Cadmium atoms arrive on a tellurium-terminated surface at 550 K. A trapped atom is at first only weakly held, and it can hop from site to site. Each stay at a site is a visit. Over an empty site, the visit ends in sticking (a chemical bond), a hop or desorption. Over a filled site, only a hop or desorption is possible.

The curves come from a model with chosen, not measured, energies. Every visit is to a site that is filled with probability $x$, independently of earlier visits. Use the curves to find how likely each kind of hop is, and how far hopping raises the chance of sticking.

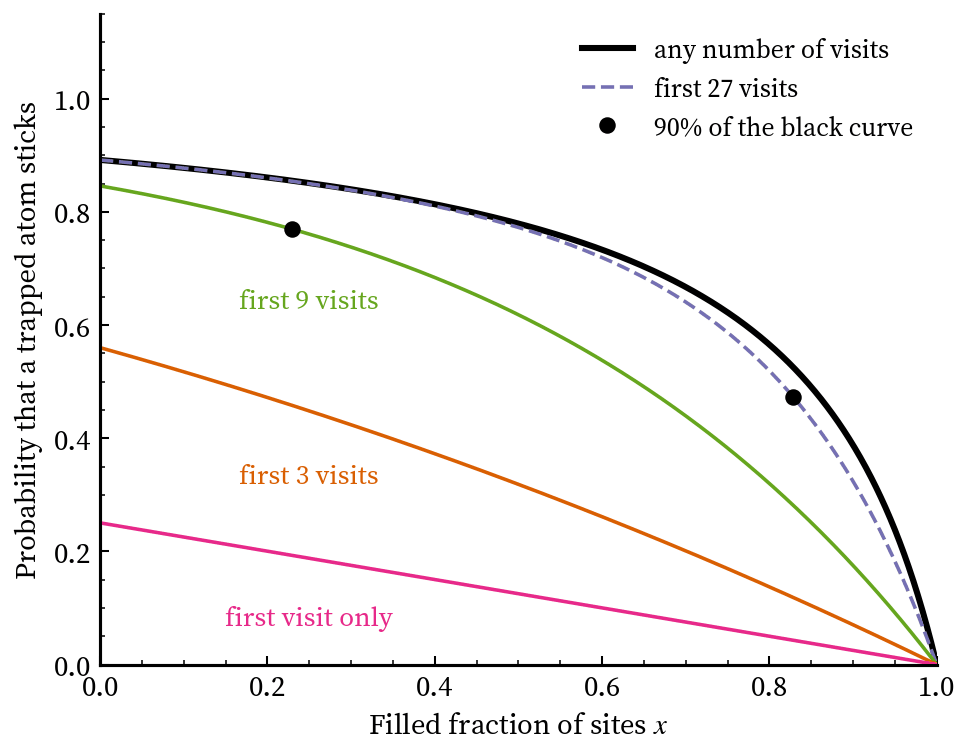

**(a) One visit: the magenta line**

To stick on the first visit, the atom must land on an empty site, with probability $1-x$, and then bond there, with probability $a$. The product $(1-x)a$ is a straight line, and its left end gives $a = 0.25$.

**(b) Three visits: the orange curve**

Stay at the left edge, where all sites are empty. Let $h_e$ be the probability that a visit to an empty site ends in a hop. Sticking on the second visit requires one hop first, and sticking on the third requires two. The orange curve starts at 0.56, so

$$0.25\,(1+h_e+h_e^2)=0.56 \quad\Rightarrow\quad h_e^2+h_e=1.24 \quad\Rightarrow\quad h_e=0.72 .$$

The remaining $1-0.25-0.72=0.03$ is desorption.

**(c) Filled sites: the two dots**

Away from the left edge, a visit ends in a hop with the average probability

$$q=(1-x)h_e+x\,h_f ,$$

where $h_f$ is the hop probability over a filled site.

After $m$ visits, a fraction $q^m$ of the trapped atoms is still wandering. Each of these is about to visit a fresh random site, just like a newly trapped atom, so its chance of sticking eventually is again the height of the black curve. The curve for the first $m$ visits therefore falls short of the black one by exactly the fraction $q^m$.

At each dot this shortfall is 10%, which gives $q$ without reading any height:

- green curve, $x=0.23$: $q^9=0.1$, so $q=0.774$
- dashed curve, $x=0.83$: $q^{27}=0.1$, so $q=0.918$

Since $q$ is linear in $x$, two points fix it. The slope is $(0.918-0.774)/0.60=0.24$. Extending the line to $x=1$ gives

$$h_f=0.918+0.17\times0.24=0.96 .$$

Extending it to $x=0$ gives $0.774-0.23\times0.24=0.72$. This is the $h_e$ of part (b), now obtained from different curves.

**(d) No limit on visits: the black curve**

Visit number $n+1$ takes place with probability $q^n$, and each visit that takes place offers the same chance $(1-x)a$ of sticking. Adding them all gives

$$S=(1-x)\,a\,(1+q+q^2+\dots)=\frac{(1-x)\,a}{1-q}.$$

The numerator is the magenta line. The factor $1/(1-q)$ is the mean number of visits, so **black height divided by magenta height counts the visits**.

Try it at $x=0.8$: read both heights and divide. The line from part (c) gives $q=0.72+0.8\times0.24=0.912$ there, hence $1/(1-q)\approx11$, and your quotient should agree.

Now compare the two ends of the figure:

| | Chance that a visit ends the search | Mean number of visits |
|---|---|---|
| $x=0$ | $0.25+0.03=0.28$ | 3.6 |
| $x\to1$ | $1-0.96=0.04$ | 25 |

Desorption per visit is almost the same in both rows, 0.03 and 0.04. The search grows longer mainly because sticking, which ends most searches on the empty surface, becomes rare.

This explains the shape of the black curve. As sites fill, each visit is less likely to succeed, but the atom makes more visits, and the second effect offsets much of the first. The compensation has a ceiling of about 25 visits, set by desorption from filled sites. Close to $x=1$ the number of visits can hardly grow any more, and the black curve falls to zero with the supply of empty sites, about 25 times as steeply as the magenta line.

On a real lattice, hops lead to neighbouring sites and atoms return to places already tried, so the count of 25 visits is not a count of 25 different sites.